Dear colleague,

The ratio of a dielectronic satellite to its parent line fixes the electron temperature of your plasma under the premises below. I derive the relation in eight problems, and the last applies it to a model of Fe$^{24+}$.

An ion $X^{z+}$ in its ground level $i$, of statistical weight $g_i$, captures an electron while one of its own electrons is excited. The product is a doubly excited level $d$ of $X^{(z-1)+}$, of weight $g_d$, which lies an energy $E_d>0$ above $i$. Dielectronic recombination is the sequence

$$X^{z+}(i)+e\;\to\;X^{(z-1)+}(d)\;\to\;X^{(z-1)+}(b)+\text{photon},$$

where $b$ lies below the ionisation limit. I write $A_a$ for the rate of autoionisation from $d$ back to $i$, and $A_r$ for the rate of radiative decay from $d$ to the chosen $b$. Both are averaged over initial and summed over final sublevels. With sums over all open channels, the total rate and the width are

$$A=\sum A_a+\sum A_r,\qquad \Gamma=\hbar A .$$

I ask you to grant four premises.

1. Each level decays exponentially and lies many widths from others of the same angular momentum and parity. Resonances add without interference with one another or with non-resonant processes. This is the isolated-resonance approximation.
2. The resonance is narrow: $\Gamma\ll E_d$, and smooth functions of energy are taken at $E_d$ when integrated across it.
3. No collision or external field disturbs $d$ during its life, and each radiative decay ends below the ionisation limit.
4. The free electron is non-relativistic, with mass $m$ and energy $E$. The ion is infinitely heavy and at rest, both partners are unpolarised, and cross sections are integrated over angles.

## Problem 1. The fate and shape of the level

*Find the probability that $d$ ends through a given channel, and the rate at which a steady electron wave fills one sublevel of $d$.*

**Solution.** A level filled at $t=0$ survives with probability $e^{-At}$. A channel of rate $A_j$ therefore takes the fraction

$$\int_0^\infty A_j e^{-At}\,dt=\frac{A_j}{A}.$$

The radiative and autoionising branching ratios are complementary:

$$B_r=\frac{\sum A_r}{A},\qquad B_a=\frac{\sum A_a}{A}=1-B_r. \tag{1}$$

Let $M$ be the matrix element of the interaction between one sublevel of $d$ and the incoming state, whose electron is normalised in a volume $V$. I measure energies from $i$ and include any level shift in $E_d$. The amplitude $c$ of the sublevel is damped by the decay and driven by the wave:

$$i\hbar\,\dot c=\left(E_d-\tfrac{i}{2}\Gamma\right)c+M e^{-iEt/\hbar}.$$

The steady solution is $c=Me^{-iEt/\hbar}/(E-E_d+i\Gamma/2)$. In the steady state the filling rate equals the decay rate $A|c|^2$, which is

$$A|c|^2=\frac{2\pi}{\hbar}|M|^2L(E),\qquad L(E)=\frac{\Gamma/2\pi}{(E-E_d)^2+\Gamma^2/4}. \tag{2}$$

The Lorentzian $L$ has unit area and full width $\Gamma$ at half maximum.

## Problem 2. Capture from detailed balance

*Express the capture cross section through $A_a$.*

**Solution.** The number of free-electron states with momentum below $p=\sqrt{2mE}$, both spin directions included, is $2\cdot(4\pi p^3/3)\,V/(2\pi\hbar)^3$. Its derivative with respect to $E$ is the density of states

$$\rho(E)=\frac{Vmp}{\pi^2\hbar^3}.$$

The interaction is Hermitian, so capture and autoionisation share the same $|M|^2$; this is detailed balance. Let $\langle|M|^2\rangle$ be its average over the sublevels of $i$ and $d$ and over the electron's spin and direction. Autoionisation has $g_i\rho$ final states per unit energy, and Fermi's golden rule gives

$$A_a=\frac{2\pi}{\hbar}\langle|M|^2\rangle\,g_i\,\rho .$$

Capture can end in any of $g_d$ sublevels, so by (2) its rate is

$$\frac{2\pi}{\hbar}\langle|M|^2\rangle\,g_d\,L(E)=\frac{g_dA_a}{g_i\,\rho}\,L(E).$$

I divide by the incident flux $v/V$, with $v=p/m$. Since $\rho v/V=2mE/(\pi^2\hbar^3)$, the volume cancels and

$$\sigma_c(E)=\frac{\pi^2\hbar^3}{mE}\,\frac{g_d}{2g_i}\,A_a\,L(E). \tag{3}$$

The product $2g_i$ counts the spin states of the electron and the sublevels of the ion in the entrance channel.

## Problem 3. The resonance strength

*Find the recombination cross section and its area. Which rate limits it?*

**Solution.** By Problem 1 a captured electron is stabilised in $b$ with probability $A_r/A$, so $\sigma_{\rm DR}=\sigma_cA_r/A$. The strength $S$ is the integral of $\sigma_{\rm DR}$ over energy. Premise 2 lets me take $1/E$ at $E_d$, and the unit area of $L$ leaves

$$S=\frac{\pi^2\hbar^3}{mE_d}\,\frac{g_d}{2g_i}\,\frac{A_aA_r}{\sum A_a+\sum A_r}. \tag{4}$$

The cross section at the centre is $SL(E_d)=2S/(\pi\Gamma)$. If you fold the resonance with a normalised beam profile, its area remains $S$, because convolution multiplies areas. The total recombination strength is the sum of (4) over $b$ and $d$.

I collect the rates in the satellite factor

$$Q=\frac{g_dA_aA_r}{A}.$$

Suppose there is one channel of each kind, and call the smaller and larger rates $A_<$ and $A_>$. Then $Q=g_dA_</(1+A_</A_>)$, which lies between $g_dA_</2$ and $g_dA_<$. The slower step thus sets the strength to within a factor of two. Logarithmic differentiation gives the response to small changes of the rates:

$$\delta\ln Q=\frac{A_r}{A}\,\delta\ln A_a+\frac{A_a}{A}\,\delta\ln A_r. \tag{5}$$

The slower rate carries the larger weight.

## Problem 4. The thermal rate coefficient

*Average $\sigma_{\rm DR}v$ over a Maxwell distribution, check the result against the Saha equation, and find its maximum.*

**Solution.** I write $\theta=k_BT$ for the electron temperature in energy units and require $\Gamma\ll\theta$. The normalised distribution of energies, and its product with the speed, are

$$f(E)=\frac{2}{\sqrt\pi}\,\frac{\sqrt E}{\theta^{3/2}}\,e^{-E/\theta},\qquad vf=\sqrt{\frac{8}{\pi m\theta^3}}\;E\,e^{-E/\theta}. \tag{6}$$

By premise 2, $\alpha_d=\int\sigma_{\rm DR}\,vf\,dE$ equals $S$ times $vf$ at $E_d$. The factor $E_d$ in (6) cancels that in (4), and $\pi^2\sqrt{8/\pi}=(2\pi)^{3/2}$. Hence

$$\alpha_d=\left(\frac{2\pi\hbar^2}{m\theta}\right)^{3/2}\frac{g_d}{2g_i}\,\frac{A_aA_r}{\sum A_a+\sum A_r}\,e^{-E_d/\theta}. \tag{7}$$

With electron density $N_e$ and ion density $N_i$, there are $N_eN_i\alpha_d$ recombinations per unit volume and time, each with one photon of the line $d\to b$.

If I instead keep the Lorentzian under the integral, with the rates held constant down to $E=0$, the result is (7) multiplied by

$$\lambda=\int_0^\infty L(E)\,e^{-(E-E_d)/\theta}\,dE. \tag{8}$$

I evaluate this factor in Problem 8 as a test of premise 2.

For the check, take thermodynamic equilibrium with non-degenerate electrons. The free electron has the partition function per volume $\int(\rho/V)e^{-E/\theta}dE=2(m\theta/2\pi\hbar^2)^{3/2}$, so the Saha population of $d$ is

$$N_d^{\rm eq}=N_eN_i\,\frac{g_d}{2g_i}\left(\frac{2\pi\hbar^2}{m\theta}\right)^{3/2}e^{-E_d/\theta}.$$

In equilibrium the captures balance the $N_d^{\rm eq}A_a$ autoionisations. The capture rate depends on $N_e$, $N_i$ and the electron distribution, so it keeps this value when the photons escape. Multiplying it by $A_r/A$ reproduces (7). The level then holds the population $N_d=N_d^{\rm eq}A_a/A$.

Finally, $d\ln\alpha_d/d\ln\theta=E_d/\theta-3/2$, so the rate coefficient peaks at $\theta=2E_d/3$.

## Problem 5. A Rydberg series

*The core is excited by an energy $E_c$, and the electron is captured into a hydrogenic orbital $nl$. Sum the contributions over $n\ge n_1$ at fixed $l$.*

**Solution.** The resonances lie at $E_n=E_c-z^2\mathrm{Ry}/n^2$, where Ry is the Rydberg energy, and I require $E_{n_1}>0$. A core of weight $g_c$ gives each $nl$ the weight $g=2(2l+1)g_c$. I give all these states the same rates and one autoionisation channel. I also take the radiative decay to be that of the core, with the outer electron as a spectator, so that $A_r$ is independent of $n$.

I assume that the autoionisation matrix element comes from radii much smaller than the Rydberg orbit. There the binding energy drops out of the radial equation, so the shape of the outer function is independent of $n$ and normalisation sets its size. For a normalised hydrogenic function the squared coefficient of $r^l$ is proportional to

$$\frac{(n+l)!}{(n-l-1)!\;n^{2l+4}}=\frac1{n^3}\prod_{s=1}^{l}\left(1-\frac{s^2}{n^2}\right).$$

The product tends to 1 at large $n$, which gives $A_a=a_l/n^3$ with a constant $a_l$. I adopt this form for the whole series and obtain

$$Q_{nl}=gA_r\,u(n),\qquad u(n)=\frac1{1+(n/n_c)^3},\qquad n_c=\left(\frac{a_l}{A_r}\right)^{1/3}. \tag{9}$$

For $n\ll n_c$ each $nl$ contributes $gA_r$: the capture rate falls as $n^{-3}$, but the probability of stabilisation rises as $n^3$. At $n_c$ the two rates are equal and the contribution is halved. Beyond it $A_a$ is below $A_r$, and $Q_{nl}$ approaches $ga_l/n^3$.

The sum is $gA_rP$, with $P=\sum_{n\ge n_1}u(n)$. The corresponding integral from zero is a beta function:

$$J=\int_0^\infty u(n)\,dn=\frac{n_c}{3}\,\frac{\pi}{\sin(\pi/3)}=\frac{2\pi}{3\sqrt3}\,n_c .$$

Because $u$ decreases, $P$ lies between the integrals of $u$ that start at $n_1$ and at $n_1-1$. Bounding the parts omitted from $J$ gives

$$J-n_1\le P\le J-(n_1-1)\,u(n_1-1).$$

For a model series with $n_1=4$ and an assumed $n_c$ = 20, the bounds are 20.18 and 21.19, and direct summation gives 20.69. For $n_c\gg n_1$ the sum $gA_rP$ therefore scales as $a_l^{1/3}A_r^{2/3}$.

All terms above a given $n_2$ together add less than $n_c^3/(2n_2^2)$ to $P$. Inserting (9) into (7), with $E_n$ replaced by $E_c$, gives

$$\alpha_l=\left(\frac{2\pi\hbar^2}{m\theta}\right)^{3/2}\frac{gA_rP}{2g_i}\,e^{-E_c/\theta}.$$

Restoring the individual $E_n$ multiplies this by a factor between 1 and $\exp[z^2\mathrm{Ry}/(n_1^2\theta)]$.

## Problem 6. The complementary branch

*What does the fraction $B_a$ produce when $d$ is filled by capture, and when it is filled by electron impact on $X^{(z-1)+}$?*

**Solution.** Capture followed by autoionisation returns an electron and an ion $X^{z+}$. This is resonant scattering, with cross section $\sigma_cB_a$, and the charge does not change.

Now start from the ground level $0$ of $X^{(z-1)+}$, with weight $g_0$ and ionisation energy $I_0$. An electron above the threshold $E_x=I_0+E_d$ can excite the ion to $d$. I call this inner-shell excitation and write $\sigma_x$ for its cross section. I take the decay to be independent of the departing projectile, so (1) applies again. Autoionisation now raises the charge by one. This is excitation-autoionisation, with

$$\sigma_{\rm EA}=\sigma_xB_a=\sigma_x(1-B_r), \tag{10}$$

summed over $d$ if several levels are excited. The fraction $A_r/A$ of the same excitations emits the line $d\to b$.

To obtain a rate, I define the collision strength $\Omega$ of an excitation from a level of weight $g$ by $\sigma=\pi\hbar^2\Omega/(2mEg)$. I take $\Omega$ constant above the threshold $E_t$. The factor $E$ again cancels against (6), and the remaining integral is $\theta e^{-E_t/\theta}$:

$$C(\Omega,g,E_t)=\int_{E_t}^\infty\sigma vf\,dE=\frac{\hbar^2}{m}\sqrt{\frac{2\pi}{m\theta}}\;\frac{\Omega}{g}\,e^{-E_t/\theta}. \tag{11}$$

With $\Omega_d$ the collision strength for $0\to d$, the excitation-autoionisation rate coefficient is $B_a\,C(\Omega_d,g_0,E_x)$.

## Problem 7. The thermometer

*A line $w$ of $X^{z+}$ is excited from $i$, with threshold $E_w>E_d$ and collision strength $\Omega_w$. The line $d\to b$ is its satellite: the same core transition in the presence of a spectator electron. Find $\theta$ from their photon ratio.*

**Solution.** I take your plasma to be uniform and optically thin, with Maxwellian electrons and with the ions $X^{z+}$ in level $i$. The upper level of $w$ is filled by direct excitation, and each excitation yields one $w$ photon. For the moment $d$ is filled by capture alone.

The two emission rates are $N_eN_i\alpha_d$ and $N_eN_iC_w$, where $C_w=C(\Omega_w,g_i,E_w)$. Both densities cancel in the ratio, and so does $g_i$. Dividing (7) by (11) gives

$$R=\frac{\alpha_d}{C_w}=\frac{\Theta}{\theta}\,e^{\Delta/\theta},\qquad \Theta=\frac{\pi\hbar Q}{\Omega_w},\qquad \Delta=E_w-E_d. \tag{12}$$

Since $\Delta>0$, the ratio falls monotonically from infinity to zero as $\theta$ rises, and each reading belongs to one temperature. With $y=\Delta/\theta$, equation (12) reads $ye^y=R\Delta/\Theta$. In terms of the principal branch $W$ of Lambert's function, defined by $W(x)e^{W(x)}=x$, your temperature is

$$\theta=\frac{\Delta}{W(R\Delta/\Theta)}. \tag{13}$$

At fixed $\Delta$, logarithmic differentiation of (12) gives

$$\delta\ln\theta=\frac{\delta\ln Q-\delta\ln\Omega_w-\delta\ln R}{1+\Delta/\theta}. \tag{14}$$

A small relative error in your ratio or in my atomic parameters $Q$ and $\Omega_w$ is thus divided by $1+\Delta/\theta$.

If the ion $X^{(z-1)+}$ is present with density $N_0=\xi N_i$, the inner-shell excitation of Problem 6 adds satellite photons. By (11) the ratio grows by

$$R_x=\xi\,\frac{g_i\Omega_d}{g_0\Omega_w}\,\frac{A_r}{A}\,e^{(E_w-E_x)/\theta}. \tag{15}$$

If you leave this term in the ratio when using (13), you infer too low a temperature.

## Problem 8. A KLL satellite of Fe$^{24+}$

*The helium-like ion has the ground level $1s^2\,{}^1S_0$, with $g_i=1$, and $w$ is its line $1s2p\,{}^1P_1\to1s^2\,{}^1S_0$. In a KLL resonance a K-shell electron rises to the L shell while the free electron is captured into the L shell. Take for $d$ the level $1s2p^2\,{}^2D_{5/2}$ of Fe$^{23+}$, with $g_d=6$, and for $b$ the level $1s^22p\,{}^2P_{3/2}$. Give $d$ one channel of each kind. Calibrate the thermometer, read a spectrum with it, and correct for inner-shell excitation.*

I use the following assumed round parameters, so all the results belong to this model of the ion.

| Parameter | Assumed value |
|---|---|
| $E_d$ | 4.7 keV |
| $E_w$ | 6.7 keV |
| $A_a$ | 1.5 × 10¹⁴ s$^{-1}$ |
| $A_r$ | 2.0 × 10¹⁴ s$^{-1}$ |
| $\Omega_w$ | 0.004 |

**Solution.** *Calibration.* The width is $\Gamma$ = 0.230 eV, and the branching ratios are $B_r$ = 0.571 and $B_a$ = 0.429. The satellite factor is $Q$ = 5.14 × 10¹⁴ s$^{-1}$. Since $A_a<A_r$, this is less than half the plateau value $g_dA_r$, and by (5) it responds more to $A_a$ than to $A_r$.

Equation (4) gives $S$ = 2.71 × 10⁻¹⁹ eV cm$^2$, with a central cross section of 7.48 × 10⁻¹⁹ cm$^2$. The rate coefficient peaks at $\theta$ = 3.13 keV. The thermometer constants are $\Delta$ = 2 keV and $\Theta$ = 266 eV. Equations (7), (11) and (12) then give your calibration:

| $\theta$ (keV) | $\alpha_d$ (cm$^3$/s) | $C_w$ (cm$^3$/s) | $R$ | $1+\Delta/\theta$ |
|---|---|---|---|---|
| 1 | 2.45 × 10⁻¹⁴ | 1.25 × 10⁻¹⁴ | 1.96 | 3 |
| 2 | 9.08 × 10⁻¹⁴ | 2.51 × 10⁻¹³ | 0.361 | 2 |
| 4 | 1.04 × 10⁻¹³ | 9.49 × 10⁻¹³ | 0.110 | 1.50 |

At the lowest of these temperatures, numerical integration of (8) gives $\lambda-1$ = 3.3 × 10⁻⁴, so keeping the Lorentzian changes the rate by less than a part in a thousand.

*Reading.* As a made-up reading, suppose you count $K_s$ = 2000 satellite photons and $K_w$ = 5000 photons of $w$. I take the lines to be resolved, free of background and detected with equal efficiency. Then $R$ = 0.400, and independent Poisson statistics give it the relative standard error $\sqrt{1/K_s+1/K_w}$ = 2.65 percent. Equations (13) and (14) yield

$\theta$ = 1.902 ± 0.025 keV, or $T$ = 2.21 × 10⁷ K.

If $\Omega_w$ were larger by 10 percent, (13) would return a temperature lower by 4.5 percent. That shift exceeds your counting error of 1.3 percent.

*Correction.* The lithium-like ion has the ground level $1s^22s\,{}^2S_{1/2}$, with $g_0=2$. I assume $I_0$ = 2 keV, $\Omega_d$ = 0.0001 for the two-electron transition $1s^22s\to1s2p^2$, and a density ratio $\xi$ = 0.5. These values make $E_x=E_w$, so (15) is independent of temperature and gives $R_x$ = 0.00357. By (10), each satellite photon from this route is accompanied on average by $A_a/A_r$ = 0.75 ionisations of Fe$^{23+}$ to Fe$^{24+}$.

The plot below shows the ratio (12) against $\theta$ for $\Delta$ = 2 keV and $\Theta$ = 266 eV, alone and with $R_x$ added, and marks your reading and the temperature that (13) assigns to it. The ratio is steepest at low temperature, where the thermometer is most sensitive, and approaches $\Theta/\theta$ for $\theta\gg\Delta$. The constant $R_x$ hardly moves the curve near your reading, but its share of the satellite grows as the temperature rises.

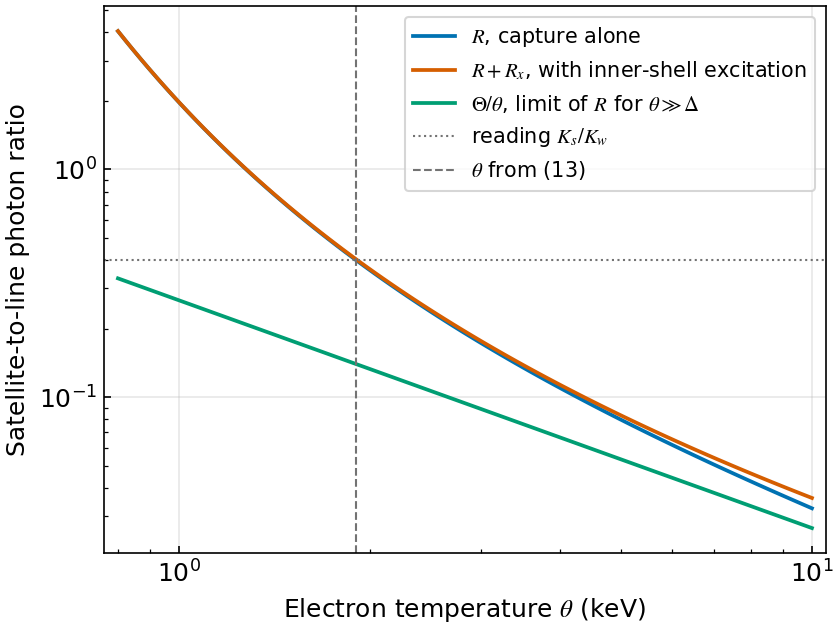

Subtracting $R_x$ from your ratio and applying (13) again raises the temperature by 0.44 percent, which is less than the counting error. In this model your spectrum therefore gives an excitation-autoionisation rate coefficient through $d$ of 1.18 × 10⁻¹⁵ cm$^3$/s, at an electron temperature of $\theta$ = 1.910 keV.